# Bethe–Salpeter excited-state forces in a three-level model

An exciton of energy $\Omega$ adds the force $F=-\partial\Omega$ to the ground-state force on a nuclear coordinate $Q$, where $\partial\equiv d/dQ$.

## General statement

In the Tamm–Dancoff approximation the Bethe–Salpeter equation is $(D+K)A=\Omega A$. The normalised amplitudes $A_{cv}$ pair conduction orbitals $c$ with valence orbitals $v$. The diagonal matrix $D$ holds the quasiparticle energy differences $E_c-E_v$, and $K$ is the static, Hermitian electron–hole kernel. For nondegenerate $\Omega$, the Hellmann–Feynman theorem gives

$$\partial\Omega=A^\dagger(\partial D+\partial K)A.$$

For a Hermitian quasiparticle Hamiltonian $h$ with nondegenerate levels, define the electron–phonon elements $g_{nm}=\langle n|\partial h|m\rangle$. Perturbation theory gives $\partial E_n=g_{nn}$ and

$$u_{nm}\equiv\langle n|\partial m\rangle=\frac{g_{nm}}{E_m-E_n}\qquad(n\ne m).$$

Assume that the screened interaction $W$ is fixed, and that $K$ changes solely through orbital rotations within the conduction set and within the valence set. Then

$$\partial K=[K,X],\qquad X_{cv,c'v'}=u_{cc'}\delta_{vv'}+\delta_{cc'}u^*_{vv'}.$$

An eigenvector satisfies $A^\dagger[D+K,X]A=0$, so $A^\dagger\partial K A=A^\dagger[X,D]A$. This commutator cancels the energy denominators, leaving

$$\partial\Omega=\sum_{cc'v}A^*_{cv}A_{c'v}\,g_{cc'}-\sum_{cvv'}A^*_{cv}A_{cv'}\,g_{v'v}.\tag{1}$$

If a Kohn–Sham Hamiltonian with levels $\epsilon_n$ has the same orbitals at every $Q$, it has the same $u_{nm}$. Its off-diagonal elements therefore rescale as

$$g_{nm}=g^{\rm KS}_{nm}\frac{E_n-E_m}{\epsilon_n-\epsilon_m}.\tag{2}$$

## The smallest model

An off-diagonal term in (1) needs two orbitals in one set, so take one valence and two conduction orbitals of a model two-dimensional channel. Its lowest exciton and $Q$ take the places of the A exciton and the $A_1'$ displacement of monolayer MoS₂. All parameters are assumed, so the results belong to the model.

In a fixed basis $|1\rangle,|2\rangle$, with $\Delta,U>0$, set $E_v=bQ$ and

$$h_c=\begin{pmatrix}E_g+aQ&\gamma Q\\ \gamma Q&E_g+\Delta+aQ\end{pmatrix},\qquad K=-U\begin{pmatrix}1&1\\1&1\end{pmatrix}.$$

The lower eigenvalue of $h_c-E_v+K$ is

$$\Omega=E_g+(a-b)Q+\frac\Delta2-U-\sqrt{\frac{\Delta^2}{4}+(U-\gamma Q)^2}.\tag{3}$$

**Direct derivative.** At $Q=0$,

$$\partial\Omega=a-b+\frac{\gamma U}{\sqrt{\Delta^2/4+U^2}}.\tag{4}$$

**General formula.** At $Q=0$ the eigenvector is $A=(\cos\theta,\sin\theta)$, with $\tan2\theta=2U/\Delta$ and $0<\theta<\pi/4$. Inserting $g_{11}=g_{22}=a$, $g_{12}=\gamma$ and $g_{vv}=b$ into (1) gives $a-b+\gamma\sin2\theta$, which equals (4).

**Origin of the last term.** To first order in $Q$, the conduction orbitals become $|1\rangle-(\gamma Q/\Delta)|2\rangle$ and $|2\rangle+(\gamma Q/\Delta)|1\rangle$. In this rotating basis $\partial K=(2U\gamma/\Delta)\,\mathrm{diag}(1,-1)$, so

$$A^\dagger\partial K A=\frac{2U\gamma}{\Delta}\cos2\theta=\gamma\sin2\theta.$$

The off-diagonal coupling thus carries the change of the exciton binding energy.

## Numbers

Assume $E_g$ = 2.5 eV, $\Delta$ = 0.4 eV, $U$ = 0.3 eV, $a$ = −1.0 eV/Å and $b$ = 0.5 eV/Å. Assume also a Kohn–Sham conduction spacing of 0.3 eV and coupling of −0.6 eV/Å. Equation (2) gives $\gamma$ = −0.800 eV/Å. At $Q=0$, $\Omega$ = 2.04 eV and $\sin2\theta$ = 0.832.

| Method | $F$ (eV/Å) |
|---|---|
| Diagonalisation, central difference with step 0.001 Å | 2.166 |
| Equation (1) | 2.166 |
| Equation (1) without rescaling | 1.999 |
| Diagonal elements alone | 1.500 |

The positive force pushes the model towards larger $Q$. The band-edge slopes alone miss 31% of it.

The plot below shows $F$ at $Q=0$ against the kernel strength $U$, with $\Delta$ = 0.4 eV and the couplings held at the values above. The three curves meet at the band-edge value of 1.50 eV/Å for $U=0$; as the kernel mixes the second conduction orbital into the exciton, the force from (1) rises towards $b-a-\gamma$ = 2.30 eV/Å, its limit for $U\gg\Delta$. Without rescaling, the off-diagonal contribution has only 75% of its full size at every $U>0$.

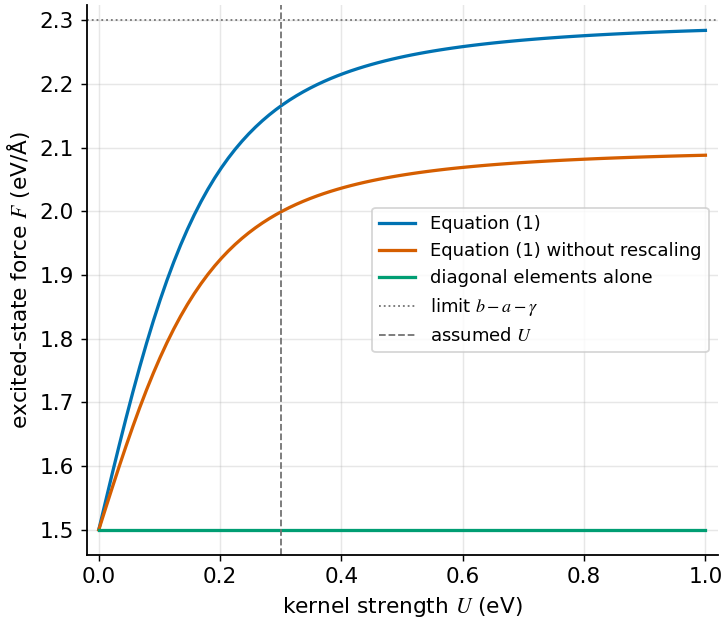

If $U$ also depends on $Q$, the kernel premise is lifted: differentiating (3) at $Q=0$ then adds $-(1+\sin2\theta)\,\partial U$ to (4).